# Limits and scaling of the $2k_F$ response in an atomic wire

## The quantity and its units

A periodic lattice distortion in a metal wire acts on the electrons as a periodic potential. The static density response to that potential determines how much the electrons soften the lattice. In one dimension this response diverges logarithmically at wavevector $2k_F$ and zero temperature.

The setting is one conducting wire of the In/Si(111) 4×1 surface, modelled as a single parabolic band, spin-degenerate and isolated from the substrate. The electrons do not interact with each other. With $\varepsilon_k=\hbar^2k^2/2m$ and Fermi function $f$, the response per unit length, summed over both spins, is

$$\chi_0(q,T)=2\int\frac{dk}{2\pi}\,\frac{f(\varepsilon_k)-f(\varepsilon_{k+q})}{\varepsilon_{k+q}-\varepsilon_k},\qquad q>0 .$$

The sign convention makes $\chi_0$ positive: a weak static potential $V$ of wavevector $q$ changes the density by $\delta n=-\chi_0V$.

The quantities $\hbar$, $m$ and $k_F$ fix the units of mass, length and time. They give an energy $E_F=\hbar^2k_F^2/2m$, a velocity $v_F=\hbar k_F/m$ and a density of states per spin

$$N(0)=\frac{1}{\pi\hbar v_F}=\frac{m}{\pi\hbar^2k_F}.$$

Two independent ratios remain, so dimensional analysis gives

$$\chi_0=N(0)\,F\!\left(s,\frac{k_BT}{E_F}\right),\qquad s=\frac{q}{2k_F}.$$

## Zero temperature: small, critical and large $q$

At $T=0$ the numerator is nonzero only if one of the two states is filled and the other empty. Take $k$ filled and $k+q$ empty. Then $k$ runs from the larger of $k_F-q$ and $-k_F$ up to $k_F$. The opposite case gives an equal contribution, as the substitution $k\to-k-q$ shows. Since $\varepsilon_{k+q}-\varepsilon_k=\hbar^2q(q+2k)/2m$, integration gives

$$\chi_0(q,0)=\frac{2m}{\pi\hbar^2q}\ln\left|\frac{q+2k_F}{q-2k_F}\right|,
\qquad F(s,0)=\frac1s\ln\left|\frac{1+s}{1-s}\right|.$$

**Small $q$.** Expanding the logarithm for $s<1$,

$$F=2\left(1+\frac{s^2}{3}+\dots\right).$$

The limit $2N(0)$ is the density of states of both spins.

**Large $q$.** The formula obeys $F(1/s,0)=s^2F(s,0)$, so the small-$q$ series also supplies the other end:

$$F=\frac{2}{s^2}\left(1+\frac{1}{3s^2}+\dots\right).$$

The two leading forms, $2$ and $2/s^2$, meet at $s=1$, which is where the singularity sits.

**Near $2k_F$.** Put $s=1+\delta$ with $|\delta|\ll1$. Then

$$F=(1-\delta)\ln\frac{2}{|\delta|}+\frac{\delta}{2}+\dots$$

With $p=q-2k_F=2k_F\delta$, the leading term is $\chi_0=N(0)\ln(4k_F/|p|)$. Each tenfold approach to $2k_F$ adds the same amount, 2.30 in units of $N(0)$.

The series for $s<1$ has positive coefficients, so $F$ rises from 2 throughout $0<s<1$. By the reciprocity relation it falls for $s>1$. It returns to 2 where $s=\coth s$, at $s=$ 1.20.

## Finite temperature at $q=2k_F$

Near the two Fermi points, replace the band by straight lines and keep energies up to a cutoff $E_c$. A state at energy $-\xi$ near $-k_F$ is then connected by $2k_F$ to one at $+\xi$ near $+k_F$. Using $f(-\xi)-f(\xi)=\tanh(\xi/2k_BT)$,

$$\chi_0(2k_F,T)=N(0)\int_0^{E_c}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT}
=N(0)\int_0^X\frac{\tanh u}{u}\,du,\qquad X=\frac{E_c}{2k_BT}.$$

**Low temperature, $X\gg1$.** Integration by parts gives $\ln X-\int_0^\infty \ln u\,\mathrm{sech}^2u\,du$, up to exponentially small terms. To obtain the constant, expand $\mathrm{sech}^2u$ in exponentials:

$$\int_0^\infty u^a\,\mathrm{sech}^2u\,du=2^{1-a}\,\Gamma(a+1)\,\eta(a),\qquad
\eta(a)=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^a}\quad(a>0).$$

Both sides continue to $a=0$, where $\eta(0)=1/2$ and $\eta'(0)=\tfrac12\ln(\pi/2)$. Differentiating there yields $\int_0^\infty\ln u\,\mathrm{sech}^2u\,du=\ln(\pi/4)-\gamma$, with $\gamma$ Euler's constant. Hence

$$\chi_0(2k_F,T)=N(0)\left[\ln\!\left(\frac{2e^\gamma}{\pi}\frac{E_c}{k_BT}\right)+\frac{2k_BT}{E_c}e^{-E_c/k_BT}+\dots\right].$$

The prefactor inside the logarithm is $2e^\gamma/\pi=$ 1.13. The correction is the leading part of $\int_X^\infty(1-\tanh u)\,du/u$.

**High temperature, $X\ll1$.** Expanding $\tanh u=u-u^3/3+\dots$ gives

$$\chi_0(2k_F,T)=N(0)\left[X-\frac{X^3}{9}+\dots\right].$$

The logarithm has become a $1/T$ law.

**Crossover.** The leading forms $X$ and $\ln(4e^\gamma X/\pi)$ do not intersect. Their difference is smallest at $X=1$, where it equals 0.181. This point of closest approach defines the crossover $k_BT=E_c/2$.

## Which cutoff belongs to a parabolic band?

The Fermi function is a superposition of steps weighted by $-\partial f/\partial E$. Because $\chi_0$ is linear in $f$, its finite-temperature value is the same weighted average of zero-temperature results. Hold the chemical potential at $E_F$ and write $e=(E-E_F)/E_F$. At $q=2k_F$ the quantity to average is

$$\ln\left|\frac{1+\sqrt{1+e}}{1-\sqrt{1+e}}\right|
=2\ln\!\left(1+\sqrt{1+e}\right)-\ln|e| .$$

The first term expands as $2\ln2+e/2-3e^2/16+\dots$. The thermal averages are $\langle e\rangle=0$ and $\langle e^2\rangle=\pi^2(k_BT/E_F)^2/3$, up to exponentially small terms. The average of $\ln|e|$ follows from the integral above. For $k_BT\ll E_F$,

$$\frac{\chi_0(2k_F,T)}{N(0)}=\ln\!\left(\frac{8e^\gamma}{\pi}\frac{E_F}{k_BT}\right)-\frac{\pi^2}{16}\left(\frac{k_BT}{E_F}\right)^2+\dots$$

Comparison with the linear band gives $E_c=4E_F$. This is a matching constant for the low-temperature logarithm, not a claim that the parabola is straight up to that energy.

## Detuning against temperature

Now let $q=2k_F+p$ in the linear band. Define $\theta=\hbar v_Fp/k_BT$ and measure energy from the midpoint between the paired states, $x=\xi/k_BT$. The integral becomes

$$\frac{\chi_0}{N(0)}=\int_0^{E_c/k_BT}\frac{dx}{2x}\left[\tanh\frac{x+\theta/2}{2}+\tanh\frac{x-\theta/2}{2}\right].$$

Subtract the value at $\theta=0$. If $E_c-\hbar v_F|p|/2\gg k_BT$, the upper limit of the difference can be taken to infinity. The partial fractions of $\tanh$ then turn the difference into a sum,

$$\sum_{n=0}^\infty\left[\mathrm{Re}\,\frac{1}{n+\frac12+i\theta/4\pi}-\frac{1}{n+\frac12}\right]
=\psi\!\left(\tfrac12\right)-\mathrm{Re}\,\psi\!\left(\tfrac12+\frac{i\theta}{4\pi}\right),$$

where $\psi$ is the digamma function. Therefore

$$\frac{\chi_0(2k_F+p,T)}{N(0)}=\ln\!\left(\frac{2e^\gamma E_c}{\pi k_BT}\right)+\psi\!\left(\tfrac12\right)-\mathrm{Re}\,\psi\!\left(\tfrac12+\frac{i\theta}{4\pi}\right).$$

The cutoff sets an additive constant, while the peak shape depends on $\theta$ alone. Its limits are:

- **Thermal regime, $|\theta|\ll1$:** the peak is rounded, with leading correction $-7\zeta(3)\,\theta^2/16\pi^2$.
- **Detuned regime, $|\theta|\gg1$:** $\chi_0/N(0)=\ln(2E_c/\hbar v_F|p|)+2\pi^2/3\theta^2+\dots$

With $E_c=4E_F$, the detuned form reproduces $\ln(4k_F/|p|)$. The leading forms of the two regimes meet at

$$|p^*|=\pi e^{-\gamma}\,\frac{k_BT}{\hbar v_F},$$

where $\pi e^{-\gamma}=$ 1.76. The width of the thermally rounded top, measured by $|p^*|$, is thus proportional to $T$, while the peak height grows logarithmically on cooling.

The full digamma expression is compared here with the leading thermal and detuned forms, each plotted for $p>0$ as the change of $\chi_0/N(0)$ from its value at $2k_F$, with $T$ held fixed and the cutoff far above both $k_BT$ and $\hbar v_Fp$. The full curve leaves the flat thermal form smoothly and settles onto the logarithm at large $\theta$. At $\theta=\pi e^{-\gamma}$, where the leading forms meet, it lies 0.15 below them.

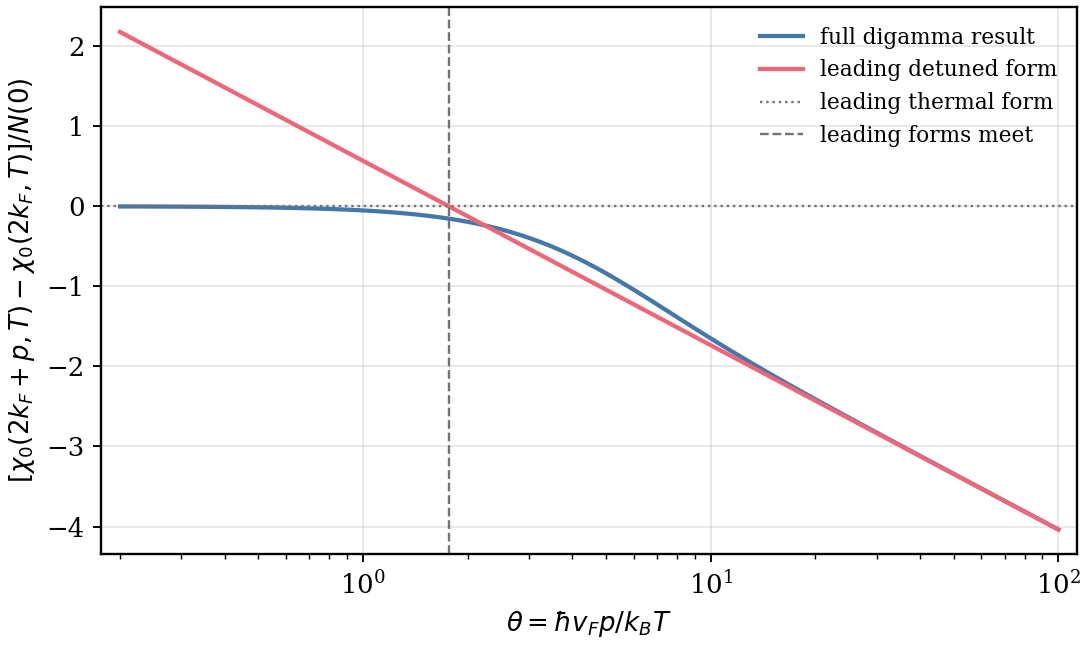

## From response to lattice instability

Let a static distortion of amplitude $u$ cost elastic energy $Ku^2/2$ per unit length and create the potential $V=Du\cos qx$. In linear response the electronic free energy changes by $\tfrac12\langle V\delta n\rangle=-\chi_0D^2u^2/4$. If the electrons follow the lattice adiabatically, the squared phonon frequency scales with the total curvature:

$$\frac{\omega^2}{\omega_0^2}=1-\lambda\frac{\chi_0}{N(0)},\qquad \lambda=\frac{D^2N(0)}{2K}.$$

Here $\omega_0$ is the frequency without this electronic contribution. The mode at $2k_F$ becomes unstable when $\lambda\chi_0/N(0)=1$.

**Weak coupling, $\lambda\ll1$.** The logarithmic regime applies, and

$$k_BT_c=\frac{2e^\gamma}{\pi}E_c\,e^{-1/\lambda},\qquad
\frac{\omega^2}{\omega_0^2}=\lambda\ln\frac{T}{T_c}\quad(T>T_c,\ k_BT\ll E_c).$$

At fixed $E_c$, a small relative change in $\lambda$ is amplified by $1/\lambda$ in $T_c$.

**Strong coupling, $\lambda\gg1$.** For the linear band with a hard cutoff, the high-temperature series gives

$$k_BT_c=\frac{\lambda E_c}{2}\left(1-\frac{1}{9\lambda^2}+\dots\right).$$

The crossover $X=1$ corresponds to $\lambda=$ 1.10.

## Numbers for the model wire

Take an assumed effective mass of 0.3 electron masses, an assumed $k_F=$ 2 nm⁻¹ and an assumed coupling $\lambda=$ 0.2. The results below belong to this model wire. The derived scales are:

- $E_F=$ 0.508 eV and $E_c=4E_F=$ 2.03 eV
- $v_F=$ 7.72 × 10⁵ m/s
- $N(0)=$ 0.627 eV⁻¹ nm⁻¹ per spin
- $2k_F=$ 4.00 nm⁻¹, or a distortion period $\pi/k_F=$ 1.57 nm

| $T$ (K) | $\chi_0(2k_F,T)/N(0)$ | $p^*$ (nm⁻¹) | $1/p^*$ (nm) |
|---:|---:|---:|---:|
| 600 | 3.80 | 0.180 | 5.57 |
| 300 | 4.49 | 0.0898 | 11.1 |
| 200 | 4.90 | 0.0598 | 16.7 |

At 600 K, $k_BT/E_F=$ 0.102, and the leading parabolic-band correction to the second column is −0.00639.

The weak-coupling formula gives $T_c=$ 180 K. All three temperatures in the table lie above it. At 300 K the mode has softened to $\omega/\omega_0=$ 0.319. Raising $\lambda$ by one tenth of its value, with $E_c$ fixed, moves $T_c$ to 284 K.

Carrier density controls the detuning. The line density is $n=2k_F/\pi$, so a change $\Delta n$ shifts $2k_F$ by $\pi\Delta n$. For a phonon held at the original $2k_F$, the crossover from thermal rounding to detuning occurs at $|\Delta n|=p^*/\pi$. At 300 K this is 0.0286 nm⁻¹, compared with $n=$ 1.27 nm⁻¹.

## Crossover map

| Competing regimes | Crossover |
|---|---|
| Small and large $q$ | $q=2k_F$ |
| Thermal rounding and detuning | $\hbar v_F\lvert p\rvert=\pi e^{-\gamma}k_BT$ |
| Logarithm and $1/T$ law, linear band | $k_BT=E_c/2$ |
| Weak and strong coupling, linear band | $\lambda=$ 1.10 |

For a quick estimate at $k_BT\ll E_F$ and $|p|\ll2k_F$, first compare $\hbar v_F|p|$ with $k_BT$. The larger energy sets the logarithm: use $\ln(4k_F/|p|)$ when detuning is much larger, and $\ln(8e^\gamma E_F/\pi k_BT)$ when temperature is much larger. Between these limits, the digamma expression with $E_c=4E_F$ joins the two.